# Margin notes on the composition error of a SiGe layer

Silane, SiH$_4$, and germane, GeH$_4$, each bring one layer atom per molecule to a growing Si$_{1-x}$Ge$_x$ layer. Index 1 stands for germanium and index 2 for silicon. The rate $r_i$ is the net number of atoms of kind $i$ that the layer gains per unit area and time, and both rates are positive. Energies are molar, $R$ is the gas constant and $T$ is the absolute temperature of the surface. The logarithm $\ln r_i$ is taken of the numerical value in a fixed unit, so its changes do not depend on that unit.

The notes explain the following statement, whose two displayed formulas are called the first and the second line.

> The layer grows with the germanium fraction $x=r_1/(r_1+r_2)$. Small changes of the rates obey
>
> $$dx=x(1-x)\,(d\ln r_1-d\ln r_2),$$
>
> and a temperature error alone gives
>
> $$dx=x(1-x)\,\frac{(E_1-E_2)\,dT}{RT^2},$$
>
> where $E_i$ is the activation energy of $r_i$.

## Note 1, on "$x=r_1/(r_1+r_2)$": atoms or thickness?

**Problem 1.** Suppose that each atom of kind $i$ adds a fixed volume $v_i$ to the layer. The partial thickness rates are then $g_i=v_ir_i$. Does $g_1/(g_1+g_2)$ give the same fraction as $r_1/(r_1+r_2)$? Do the logarithmic changes agree?

**Solution.** During a time $dt$ an area $A$ gains $r_iA\,dt$ atoms of kind $i$. The factor $A\,dt$ cancels in the ratio, so $x=r_1/(r_1+r_2)$ is the atomic fraction of germanium in the material grown during $dt$.

The thickness rates give the volume fraction

$$\varphi=\frac{v_1r_1}{v_1r_1+v_2r_2}=\frac{xv_1}{xv_1+(1-x)v_2}.$$

Subtracting $x$ yields

$$\varphi-x=\frac{x(1-x)(v_1-v_2)}{xv_1+(1-x)v_2}.$$

For $0<x<1$ the two fractions differ whenever $v_1\neq v_2$. The logarithmic changes do agree, because $\ln g_i=\ln r_i+\ln v_i$ with fixed $v_i$ gives $d\ln g_i=d\ln r_i$. Sensitivities may therefore be taken from partial thickness rates, while the $x$ in the factor $x(1-x)$ is the atomic fraction.

## Note 2, on "obey": where does $x(1-x)$ come from?

**Problem 2.** Derive the first line. Then decide whether a constant total rate $G=r_1+r_2$ implies a constant composition.

**Solution.** The quotient rule gives

$$dx=\frac{(r_1+r_2)\,dr_1-r_1(dr_1+dr_2)}{(r_1+r_2)^2}=\frac{r_2\,dr_1-r_1\,dr_2}{(r_1+r_2)^2}.$$

Taking out $r_1r_2$ leaves the relative changes:

$$dx=\frac{r_1r_2}{(r_1+r_2)^2}\left(\frac{dr_1}{r_1}-\frac{dr_2}{r_2}\right).$$

Since $r_1/(r_1+r_2)=x$ and $r_2/(r_1+r_2)=1-x$, the prefactor is $x(1-x)$, and the first line follows. One factor comes from each species: a change of $r_1$ alters the numerator of $x$, but it also alters the total by which that numerator is divided.

The total rate obeys a different combination:

$$d\ln G=\frac{dr_1+dr_2}{r_1+r_2}=x\,d\ln r_1+(1-x)\,d\ln r_2.$$

The composition responds to the difference of the logarithmic changes, and the total rate responds to their weighted mean. Solving the two equations for the separate rates gives

$$d\ln r_1=d\ln G+\frac{dx}{x},\qquad d\ln r_2=d\ln G-\frac{dx}{1-x}.$$

If $d\ln G=0$, then $dx=x\,d\ln r_1$, which is nonzero whenever $r_1$ changes. A constant total rate thus does not imply a constant composition. Conversely, equal logarithmic changes of both rates leave $x$ fixed while $G$ changes.

## Note 3, on "small": which quantity has to be small?

**Problem 3.** The rates change by finite factors to $r_1'$ and $r_2'$. Let

$$\delta=\ln\frac{r_1'}{r_1}-\ln\frac{r_2'}{r_2}.$$

Find the new fraction $x'$ and bound the error of $x(1-x)\delta$.

**Solution.** The ratio $x/(1-x)=r_1/r_2$, the odds of germanium, is multiplied by $e^\delta$. Solving for the fraction gives

$$x'=s(\delta)=\frac{x\,e^\delta}{1-x+x\,e^\delta}.$$

Because $\ln[s/(1-s)]$ equals $\delta$ plus a constant, differentiation gives $s'/[s(1-s)]=1$. Hence

$$s'=s(1-s),\qquad s''=s(1-s)(1-2s).$$

Taylor's theorem with the Lagrange remainder now states

$$x'-x=x(1-x)\,\delta+\tfrac12\,s''(\xi)\,\delta^2$$

for some $\xi$ between $0$ and $\delta$. To bound $s''$, set $u=1-2s$, so that $s''=u(1-u^2)/4$ with $-1<u<1$. The derivative vanishes at $u^2=1/3$, where $|s''|=1/(6\sqrt3)$. The bound is therefore

$$\bigl|x'-x-x(1-x)\delta\bigr|\le\frac{\delta^2}{12\sqrt3}.$$

The small quantity is $\delta$, the change of the logarithm of the rate ratio. Two large but nearly equal logarithmic changes still give a small $\delta$.

## Note 4, on "$dT/(RT^2)$": what does a temperature error do?

**Problem 4.** Let $r_i=A_i\exp[-E_i/(RT)]$, where $A_i$ contains the fixed gas conditions and $E_i$ is constant. Derive the second line, its form for a finite temperature step, and the meaning of $E_i$ when $A_i$ varies as $T^{m_i}$.

**Solution.** For fixed $A_i$,

$$d\ln r_i=-\frac{E_i}{R}\,d\!\left(\frac1T\right)=\frac{E_i}{RT^2}\,dT.$$

Inserting both changes into the first line gives the second. If $E_1<E_2$, a hotter spot contains less germanium: both rates rise for positive energies, but the silicon rate rises by the larger factor.

For a finite step from $T$ to $T'=T+\Delta T$, the difference of the reciprocal temperatures gives

$$\delta=\frac{E_1-E_2}{R}\left(\frac1T-\frac1{T'}\right)=\frac{(E_1-E_2)\,\Delta T}{R\,T\,T'}.$$

The product $TT'$ takes the place of $T^2$, and Problem 3 converts this $\delta$ into $x'$.

When $A_i\propto T^{m_i}$, let $\varepsilon_i$ be the energy in the exponential. The second line keeps its form if $E_i$ is defined by the local slope,

$$E_i=RT^2\,\frac{d\ln r_i}{dT}=\varepsilon_i+m_iRT.$$

Equal exponents $m_1=m_2$ cancel from $E_1-E_2$. In the same way, every factor common to both rates cancels from the composition error, whatever its temperature dependence.

The total rate changes by

$$d\ln G=\frac{xE_1+(1-x)E_2}{RT^2}\,dT.$$

The energy difference thus sets the composition error, and the weighted mean energy sets the error of the total rate.

## Note 5, on "$E_i$": surface step or whole path?

**Problem 5.** Precursor $i$ has partial pressure $p_i$ in the gas stream and $p_{i,s}$ at the surface. It arrives with flux $h_i(p_i-p_{i,s})$ and is incorporated at rate $k_ip_{i,s}$. Here $h_i$ and $k_i$ do not depend on pressure, and the state is steady. Let $\varepsilon_i=RT^2\,d\ln k_i/dT$ and $\eta_i=RT^2\,d\ln h_i/dT$. Which energy enters the composition error when the stream pressures are held fixed?

**Solution.** Equating arrival and incorporation gives

$$p_{i,s}=\frac{h_i}{h_i+k_i}\,p_i,\qquad r_i=\frac{h_ik_i}{h_i+k_i}\,p_i=\frac{p_i}{1/k_i+1/h_i}.$$

The two steps act as resistances in series. Define the supply share

$$\theta_i=\frac{k_i}{h_i+k_i}=1-\frac{p_{i,s}}{p_i}.$$

It is the share of $1/h_i$ in the total resistance, and also the relative pressure drop from stream to surface. Taking the differential of $\ln r_i$ gives

$$d\ln r_i=(1-\theta_i)\,d\ln k_i+\theta_i\,d\ln h_i+d\ln p_i.$$

At fixed $p_i$ the energy of the whole path is

$$E_i=(1-\theta_i)\,\varepsilon_i+\theta_i\,\eta_i.$$

Three consequences follow.

- **Equal surface energies do not ensure a uniform alloy.** For $\varepsilon_1=\varepsilon_2=\varepsilon$ and $\eta_i=0$, the difference is $E_1-E_2=(\theta_2-\theta_1)\varepsilon$. It vanishes for equal supply shares but not for unequal ones if $\varepsilon\neq0$.
- **A flow disturbance acts through the same shares.** If both $h_i$ change by the same relative amount $d\lambda$ at fixed temperature and stream pressures, then $dx=x(1-x)(\theta_1-\theta_2)\,d\lambda$.
- **The pressure drop must be counted once.** With $h_i$ and $p_i$ fixed, $d\ln p_{i,s}=-\theta_i\,d\ln k_i$. A calculation that follows $p_{i,s}$ explicitly takes $\varepsilon_i$; one that fixes $p_i$ takes $E_i$. Using $E_i$ and adding the change of $p_{i,s}$ would subtract the same term twice.

## Note 6, on "a temperature error alone": can germane repair it?

**Problem 6.** The centre and the rim of a wafer see the same stream pressures but have different temperatures. The rates follow Problem 5, with $k_i$ and $h_i$ independent of $x$. The germane pressure $p_1$ is multiplied by a factor $c$ everywhere. What happens to the composition difference?

**Solution.** Each $r_1$ is proportional to $p_1$, and $r_2$ does not depend on it. The odds $x/(1-x)$ are therefore multiplied by $c$ at both places. Their ratio between rim and centre stays the same:

$$\frac{x_{\rm rim}/(1-x_{\rm rim})}{x_{\rm cen}/(1-x_{\rm cen})}=e^{\delta}\quad\text{before and after.}$$

Since the odds increase strictly with $x$, unequal compositions remain unequal. To first order the difference is $x(1-x)\delta$, so the germane factor changes it through $x(1-x)$ and leaves $\delta$ untouched.

An offset common to the whole wafer is different. There the condition $dx=0$ requires equal logarithmic changes of $r_1$ and $r_2$, which gives

$$d\ln p_1=-\frac{(E_1-E_2)\,dT}{RT^2}.$$

One pressure setting can cancel one common offset, but it cannot cancel a difference between two places.

## Note 7, on the unwritten variable: what if the rates depend on $x$?

**Problem 7.** At fixed stream pressures let the rates depend on temperature and on the surface composition, which in steady growth is taken equal to $x$. Let

$$\hat E_i=RT^2\left(\frac{\partial\ln r_i}{\partial T}\right)_x.$$

How does the second line read with these energies, and for which energies does it keep its original form?

**Solution.** Write $L(T,x)=\ln(r_1/r_2)$. The composition now stands on both sides of the steady condition

$$\ln\frac{x}{1-x}=L(T,x).$$

Its differential is

$$\frac{dx}{x(1-x)}=\frac{\hat E_1-\hat E_2}{RT^2}\,dT+\frac{\partial L}{\partial x}\,dx.$$

Provided that the denominator below is nonzero, collecting $dx$ gives

$$dx=\frac{x(1-x)}{1-x(1-x)\,\partial L/\partial x}\;\frac{(\hat E_1-\hat E_2)\,dT}{RT^2}.$$

The original form returns if the energies are slopes along the steady states, so that $x$ moves together with $T$:

$$E_i=RT^2\,\frac{d\ln r_i}{dT}=\hat E_i+RT^2\,\frac{\partial\ln r_i}{\partial x}\,\frac{dx}{dT}.$$

These energies contain the full change of each rate, and the first line holds for any cause of that change. Hence the rule is either $E_i$ without the denominator or $\hat E_i$ with it.

As a model, let the surface constant of silicon be proportional to $e^{bx}$ with $b>0$, and let $k_1$, $h_1$ and $h_2$ be independent of $x$. Problem 5 gives $\partial\ln r_2/\partial x=(1-\theta_2)b$, so $\partial L/\partial x=-(1-\theta_2)b$. The denominator becomes

$$D=1+x(1-x)(1-\theta_2)\,b>1.$$

The feedback reduces the composition error: added germanium speeds up silicon incorporation, which dilutes the germanium again.

## Note 8, on use: a cold rim in SiGe epitaxy

**Problem 8.** A model SiGe layer grows from silane and germane at fixed stream pressures. At the wafer centre $T$ = 900 K and $x$ = 0.25. The rim differs by $\Delta T$ = −3 K. The kinetic parameters are assumed:

| Assumed parameter | Germanium | Silicon |
|---|---|---|
| surface energy $\varepsilon_i$ in kJ/mol | 100 | 160 |
| supply share $\theta_i$ at the centre | 0.2 | 0.05 |

The constants $h_i$ are assumed independent of temperature, so $\eta_i=0$. Find the composition error at the rim without feedback, and then with the feedback of Problem 7 for an assumed $b$ = 2. For the second case find also the change of the total rate, the temperature tolerance for a composition tolerance of 0.002, and the germane correction if the whole wafer had the offset $\Delta T$.

**Solution.**

*Energies.* Problem 5 gives $\hat E_i=(1-\theta_i)\varepsilon_i$. The values are 80 kJ/mol for germanium and 152 kJ/mol for silicon. Their difference $\hat E_1-\hat E_2$ is −72 kJ/mol.

*Without feedback.* Here $E_i=\hat E_i$. The second line gives

$$\Delta x\approx x(1-x)\,\frac{(E_1-E_2)\,\Delta T}{RT^2},$$

which is 0.00601. Both the energy difference and the temperature step are negative, so the cold rim is richer in germanium.

*Check with finite changes.* Let $\kappa_i=k_i'/k_i$ be the factor by which a surface constant changes. The series resistances of Problem 5 give

$$\frac{r_i'}{r_i}=\left[\frac{1-\theta_i}{\kappa_i}+\theta_i\right]^{-1},\qquad \kappa_i=\exp\frac{\varepsilon_i\,\Delta T}{R\,T\,T'}.$$

Multiplying the odds by $(r_1'/r_1)/(r_2'/r_2)$ and solving for $x'$ gives a shift of 0.00607. The first-order value deviates from it by 1.0 %.

*With feedback.* The denominator is $D$ = 1.36, and the composition error becomes 0.00443. For the finite check, $\kappa_2$ receives the further factor $e^{b(x'-x)}$, and the odds equation is solved for $x'$ numerically. The resulting shift is 0.00446.

How well does the first-order composition error follow the finite shift as the temperature step grows? The plot compares the two against $\Delta T$, without feedback and with $b$ = 2, for a centre held at $T$ = 900 K and $x$ = 0.25 with the tabulated parameters. In both cases the finite shift bends above its first-order line on either side of zero, so the line underestimates the germanium gain of a cold rim and overestimates the loss of a hot one, while feedback makes the shifts smaller throughout.

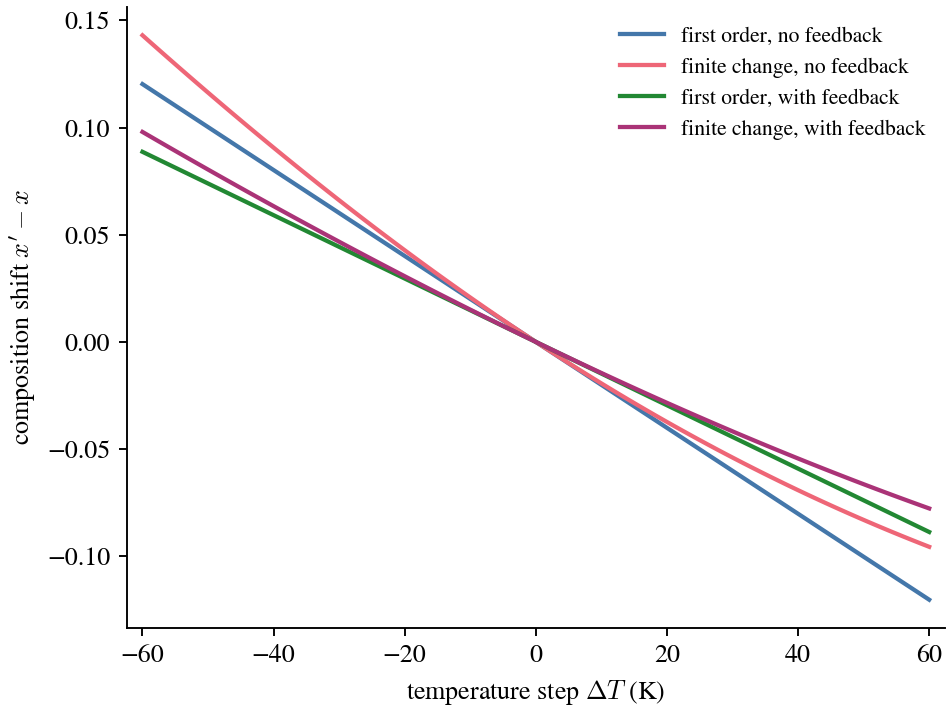

*The same error from slopes along the steady states.* Germanium keeps $E_1=\hat E_1$. For silicon,

$$E_2=\hat E_2+RT^2(1-\theta_2)\,b\,\frac{dx}{dT},$$

which is 133 kJ/mol. Inserted into the second line without $D$, these two energies again give 0.00443.

*Total rate.* The weighted mean energy of Problem 4, taken with $E_1$ and this $E_2$, gives $\Delta\ln G$ = −0.0534. The rim therefore grows more slowly and contains more germanium.

*Temperature tolerance.* Solving the first-order error for the temperature step gives

$$|\Delta T|_{\max}=\frac{D\,RT^2\,|\Delta x|_{\max}}{x(1-x)\,|\hat E_1-\hat E_2|}.$$

For the stated composition tolerance this is 1.35 K in either direction.

*Common offset.* If the whole wafer had the offset $\Delta T$, the correction would restore the original $x$. The feedback factor $e^{bx}$ then has its original value, and the fixed-composition energies apply:

$$\Delta\ln p_1=-\frac{(\hat E_1-\hat E_2)\,\Delta T}{RT^2}.$$

This equals −0.0321, so the germane pressure must be lowered. These numbers belong to the model with the assumed parameters. 